# Effective mass that maximizes the ballistic on-current

A light electron moves fast, but a light mass also gives the channel few states, so that a given gate overdrive induces little charge. The current is the product of charge and velocity. For a ballistic sheet with one parabolic subband, this competition has a single maximum at

$$
m^*=\frac{\pi\hbar^2 C}{g_v q^2}.
$$

Here $C$ is the insulator capacitance per area, $g_v$ the number of occupied valleys and $q>0$ the elementary charge. The derivation counts the states that the source fills, finds their current, couples their charge to the gate, and maximizes over $m$.

## Premises and conventions

The channel lies in the $xy$ plane. Electrons travel along $x$ from source to drain, and the device is uniform along its width $y$. The following premises hold throughout.

1. **Band.** One subband is occupied. It has $g_v$ equivalent valleys, twofold spin degeneracy and the same isotropic mass $m$ in each valley. With $\mathbf k$ measured from the valley minimum,
$$
E=E_0(x)+\frac{\hbar^2(k_x^2+k_y^2)}{2m}.
$$
2. **Transport.** Motion is semiclassical and free of scattering. The edge $E_0(x)$ has one maximum between source and drain, called the barrier top, and falls monotonically on either side of it. From here on $E_0$ without an argument is its value there.
3. **Contacts.** Source and drain are ideal reservoirs at zero temperature with Fermi levels $\mu_S$ and $\mu_D=\mu_S-qV_D$. They absorb every arriving electron and fill every outgoing state up to their Fermi level.
4. **Electrostatics.** The potential at the barrier top is set by the gate and by the local mobile charge, through a capacitance $C$ per area. Source and drain have no direct capacitive coupling to this point. The subband edge follows the local potential rigidly.
5. **Comparison.** The values of $C$, $g_v$ and the overdrive $V>0$ stay fixed while $m$ varies. The overdrive is the gate voltage in excess of the value at which $E_0=\mu_S$.

The last premise removes any dependence of the alignment voltage on $m$: if a change of mass shifts the subband edge, the gate voltage is shifted by the same amount, so that $V$ is unchanged.

The sheet density $n$ counts electrons per area at the barrier top. The current per width $J$ is the magnitude of the charge flow from source to drain. Define also

$$
E_F=\mu_S-E_0 ,
$$

the energy of the source Fermi level above the subband edge at the barrier top.

## Which states are filled

Follow an electron at the barrier top with $k_x>0$ backwards in time. Its total energy is conserved because there is no scattering and the potential is static. Its $k_y$ is conserved because the device is uniform along $y$. Hence

$$
\frac{\hbar^2k_x^2}{2m}=E-E_0(x)-\frac{\hbar^2k_y^2}{2m}
$$

increases as the electron is traced from the barrier top towards the source, since $E_0(x)$ decreases in that direction. The quantity $k_x$ therefore never passes through zero, and the path has no turning point before the source. By Liouville's theorem the occupation of a state is constant along its collisionless trajectory. The states with $k_x>0$ thus carry the occupation of the source: they are full for $E<\mu_S$ and empty above.

The same argument traces states with $k_x<0$ to the drain. They are empty if $\mu_D\le E_0$, which is the condition

$$
qV_D\ge E_F .
\tag{1}
$$

This is the meaning of a saturated drain here. Under condition (1) the occupied region of each valley is a half disk, with $k_x>0$ and radius

$$
k_F=\frac{\sqrt{2mE_F}}{\hbar}.
\tag{2}
$$

## Density at the barrier top

A unit area contains $d^2k/(2\pi)^2$ orbital states per valley in the element $d^2k$. Spin and valleys multiply this by $2g_v$. In polar coordinates, with $\theta$ measured from the $k_x$ axis,

$$
n=\frac{2g_v}{(2\pi)^2}\int_{-\pi/2}^{\pi/2}d\theta\int_0^{k_F}k\,dk
=\frac{2g_v}{4\pi^2}\,\pi\,\frac{k_F^2}{2}
=\frac{g_vk_F^2}{4\pi}.
$$

Equation (2) turns this into

$$
n=\frac{g_vm}{2\pi\hbar^2}\,E_F .
\tag{3}
$$

The corresponding quantum capacitance per area is the derivative of the charge with respect to $E_F/q$:

$$
C_h=\frac{d(qn)}{d(E_F/q)}=\frac{q^2g_vm}{2\pi\hbar^2}.
\tag{4}
$$

The subscript recalls that half of the directions are filled. If both directions were filled to the same Fermi level, the density would double at each $E_F$, and the quantum capacitance would be $2C_h$.

## Current at the barrier top

The steady current is the same at every $x$, so it may be evaluated at the barrier top. The velocity along the channel is $v_x=\hbar k_x/m=\hbar k\cos\theta/m$. Summing $qv_x$ over the occupied half disk gives

$$
\begin{aligned}
J&=q\,\frac{2g_v}{(2\pi)^2}\int_{-\pi/2}^{\pi/2}d\theta\int_0^{k_F}k\,dk\;\frac{\hbar k\cos\theta}{m}\\
&=q\,\frac{2g_v}{4\pi^2}\,\frac{\hbar}{m}\,\bigl(2\bigr)\left(\frac{k_F^3}{3}\right)
=\frac{qg_v\hbar k_F^3}{3\pi^2m}.
\end{aligned}
$$

The factor 2 is the angular integral of $\cos\theta$. Inserting equation (2), with $(2m)^{3/2}/m=2\sqrt{2m}$, yields

$$
J=\frac{2qg_v\sqrt{2m}}{3\pi^2\hbar^2}\,E_F^{3/2}.
\tag{5}
$$

The mean velocity $\bar v=J/(qn)$ follows from the two integrals:

$$
\bar v=\frac{4}{3\pi}\,\frac{\hbar k_F}{m}
=\frac{4}{3\pi}\sqrt{\frac{2E_F}{m}} .
\tag{6}
$$

At fixed $E_F$, equation (5) grows as $\sqrt m$. The maximum therefore arises from the dependence of $E_F$ on $m$ at fixed overdrive, which the electrostatics supplies.

## Charge balance with the gate

Begin at alignment, where $E_0=\mu_S$ and $n=0$. Raise the gate voltage by $V$. The electrostatic potential of the gate rises by $V$, while that of the sheet rises by some amount $\psi$. An electron has charge $-q$, so the subband edge falls by $q\psi$, and therefore

$$
E_F=q\psi .
$$

The sheet now holds the mobile charge $-qn$ per area, and the gate has gained $+qn$. The voltage across the insulator has increased by $qn/C$. Fixed charges contribute equally before and after the change and cancel from this difference. The gate potential change is the sum of the two parts:

$$
V=\frac{E_F}{q}+\frac{qn}{C}.
\tag{7}
$$

For $V>0$ this requires $E_F>0$, since $E_F\le0$ would mean $n=0$ and hence $V\le0$. Equations (3) and (4) give $qn=C_hE_F/q$, so

$$
E_F=\frac{qV}{1+C_h/C}.
\tag{8}
$$

The insulator and the half-filled subband act as capacitors in series. A heavier mass raises $C_h$, and a smaller share of the overdrive then goes into $E_F$.

Equation (8) also settles the drain condition for all masses together. Because $C_h>0$, one has $E_F<qV$, and condition (1) is satisfied for every $m$ if $V_D\ge V$.

## Maximizing over the mass

Write $C_h/C=am$ with

$$
a=\frac{q^2g_v}{2\pi\hbar^2C},
$$

which does not depend on $m$. Substituting equation (8) into equation (5) gives

$$
J(m)=\frac{2\sqrt2\,qg_v(qV)^{3/2}}{3\pi^2\hbar^2}\;
\frac{m^{1/2}}{(1+am)^{3/2}}.
\tag{9}
$$

The prefactor is constant under the premises. Since $J>0$, the logarithm has its maximum at the same mass:

$$
\frac{d\ln J}{dm}=\frac{1}{2m}-\frac{3a}{2(1+am)}
=\frac{1-2am}{2m(1+am)} .
$$

The denominator is positive. The derivative is positive for $am<1/2$, zero at $am=1/2$ and negative for $am>1/2$. The stationary point is thus the unique global maximum over $m>0$, and

$$
\boxed{\,m^*=\frac{1}{2a}=\frac{\pi\hbar^2C}{g_vq^2}\,,\qquad C_h(m^*)=\frac C2\,.}
\tag{10}
$$

The quantum capacitance with both directions filled would be $2C_h(m^*)=C$. The overdrive is absent from $m^*$: by equation (8) it enters $E_F$ as a factor that does not involve $m$, and so it scales the whole curve $J(m)$ without moving its maximum.

## Charge, velocity and current at the optimum

With $C_h/C=1/2$, equations (8) and (7) give

$$
E_F^*=\frac23\,qV,\qquad
n^*=\frac{C}{q}\left(V-\frac23V\right)=\frac{CV}{3q}.
\tag{11}
$$

Two thirds of the overdrive fill the subband, and one third drops across the insulator.

For the current, insert $\sqrt{m^*}=(\hbar/q)\sqrt{\pi C/g_v}$ and $E_F^*$ into equation (5):

$$
J^*=\frac{2\sqrt2\,qg_v}{3\pi^2\hbar^2}\,
\frac{\hbar}{q}\sqrt{\frac{\pi C}{g_v}}
\left(\frac{2qV}{3}\right)^{3/2}.
$$

The numerical factors combine through $2\sqrt2\,(2/3)^{3/2}=(4/3)^{3/2}=8/(3\sqrt3)$, so that

$$
J^*=\frac{8}{9\sqrt3\,\pi^{3/2}}\,
\frac{\sqrt{g_vC}\,(qV)^{3/2}}{\hbar}.
\tag{12}
$$

If the mass is readjusted to its optimum each time, doubling $C$ doubles $m^*$ and raises the maximum current by $\sqrt2$. Doubling $g_v$ halves $m^*$ and raises the maximum current by the same factor.

## Shape of the maximum

Let $x=m/m^*$. Since $am^*=1/2$, one has $C_h/C=x/2$, and the relations above become

$$
E_F=\frac{2qV}{2+x},\qquad
qn=CV\,\frac{x}{2+x},\qquad
\frac{J}{J^*}=f(x)=\sqrt x\left(\frac{3}{2+x}\right)^{3/2}.
\tag{13}
$$

The balance between charge and velocity can now be read from logarithmic slopes. From equation (13),

$$
\frac{d\ln n}{d\ln x}=1-\frac{x}{2+x}=\frac{2}{2+x}.
$$

Equation (6) gives $\bar v\propto\sqrt{E_F/m}\propto[x(2+x)]^{-1/2}$, hence

$$
\frac{d\ln\bar v}{d\ln x}=-\frac12-\frac{x}{2(2+x)}=-\frac{1+x}{2+x}.
$$

Their sum is the slope of the current:

$$
\frac{d\ln f}{d\ln x}=\frac{1-x}{2+x}.
\tag{14}
$$

At $x=1$ the two slopes are $+2/3$ and $-2/3$. A small fractional increase of the mass then adds as much charge, in relative terms, as it removes velocity.

Differentiating equation (14) once more with respect to $\ln x$ gives

$$
\frac{d^2\ln f}{d(\ln x)^2}=-\frac{3x}{(2+x)^2},
$$

which equals $-1/3$ at $x=1$. Taylor's theorem yields

$$
\ln\frac{J}{J^*}=-\frac16\left(\ln\frac{m}{m^*}\right)^2+O\!\left[\left(\ln\frac{m}{m^*}\right)^3\right].
$$

There is no first-order loss of current when the mass departs from $m^*$.

Far from the maximum the two sides differ. For $x\to0$, $f\to(3/2)^{3/2}\sqrt x$: the overdrive goes almost entirely into $E_F$, and the scarcity of states limits the current. For $x\to\infty$, $f\to3\sqrt3/x$: the charge approaches $CV$, while the mean velocity falls as $1/x$.

The current peaks where the rising density and the falling mean velocity have opposite slopes of equal size on logarithmic axes. The curves show $J$, $n$ and $\bar v$ against $x$, each divided by its value at $m^*$, for a saturated drain and fixed $C$, $g_v$ and $V$.

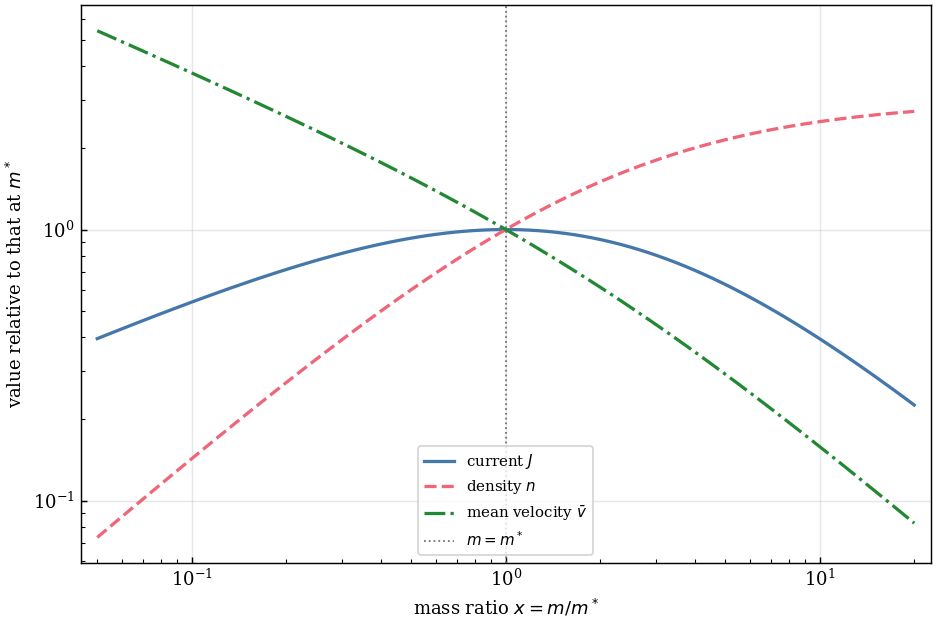

## Two masses with the same current

The function $f$ rises continuously from 0 to 1 and then falls continuously towards 0. Every current below $J^*$ is therefore reached at two masses, one on each side of the optimum. Let their ratios to $m^*$ be $x$ and $y$, with $x\ne y$. Squaring $f(x)=f(y)$ gives

$$
x(2+y)^3=y(2+x)^3 .
$$

Expand both cubes and subtract. The terms $12xy$ cancel, and

$$
\begin{aligned}
0&=8(x-y)-6xy(x-y)-xy(x^2-y^2)\\
&=(x-y)\,\bigl[\,8-xy(x+y+6)\,\bigr].
\end{aligned}
$$

Since $x\ne y$, the bracket vanishes:

$$
xy(x+y+6)=8 .
\tag{15}
$$

For given $x$ this is the quadratic $y^2+(x+6)y-8/x=0$. The product of its roots is negative, so one root is positive:

$$
y=\sqrt{\left(\frac{x+6}{2}\right)^2+\frac8x}-\frac{x+6}{2}.
\tag{16}
$$

Equation (16) gives the light mass that carries the same current as a chosen heavy one, or the reverse.

## Numerical illustration: a two-valley silicon sheet

Consider a model of a silicon sheet at zero temperature with $g_v=$ 2 occupied valleys, gated from one face. Its in-plane mass is treated as an adjustable parameter. The equivalent oxide thickness, counted from the gate to the charge sheet, is $t=$ 0.7 nm. It is defined by

$$
C=\frac{\kappa\varepsilon_0}{t},
$$

with an assumed reference relative permittivity $\kappa=$ 3.9. This gives $C=$ 0.0493 F/m².

Insert this capacitance into equation (10), and use the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_eq^2)$, where $m_e$ is the free-electron mass. The optimum becomes

$$
\frac{m^*}{m_e}=\frac{\kappa a_0}{4g_vt},
$$

so $m^*=$ 0.0369 $m_e$ in this model.

Let the overdrive be $V=$ 0.4 V and the drain voltage $V_D=$ 0.5 V. Since $V_D>V$, the drain is saturated for every mass. Equation (12) gives the maximum current $J^*=$ 4450 A/m, and equation (6) gives a mean velocity of 6.77 × 10⁵ m/s.

For comparison, take an assumed heavier mass of 0.2 $m_e$ in the same sheet. Its ratio to the optimum is $x=$ 5.43, and equation (13) gives $J/J^*=$ 0.598. Equation (16) then supplies the light mass with the same current, at $y=$ 0.128. The three cases follow from equation (13):

| Case | $m/m_e$ | $E_F$ (eV) | $n$ (cm⁻²) | $J$ (A/m) |
|---|---|---|---|---|
| Light partner | 0.00470 | 0.376 | 7.39 × 10¹¹ | 2660 |
| Optimum | 0.0369 | 0.267 | 4.11 × 10¹² | 4450 |
| Assumed heavier mass | 0.2 | 0.108 | 9.00 × 10¹² | 2660 |

The heavier sheet holds more charge than the optimum but carries less current. Its light partner holds less charge and reaches the same current through a higher mean velocity.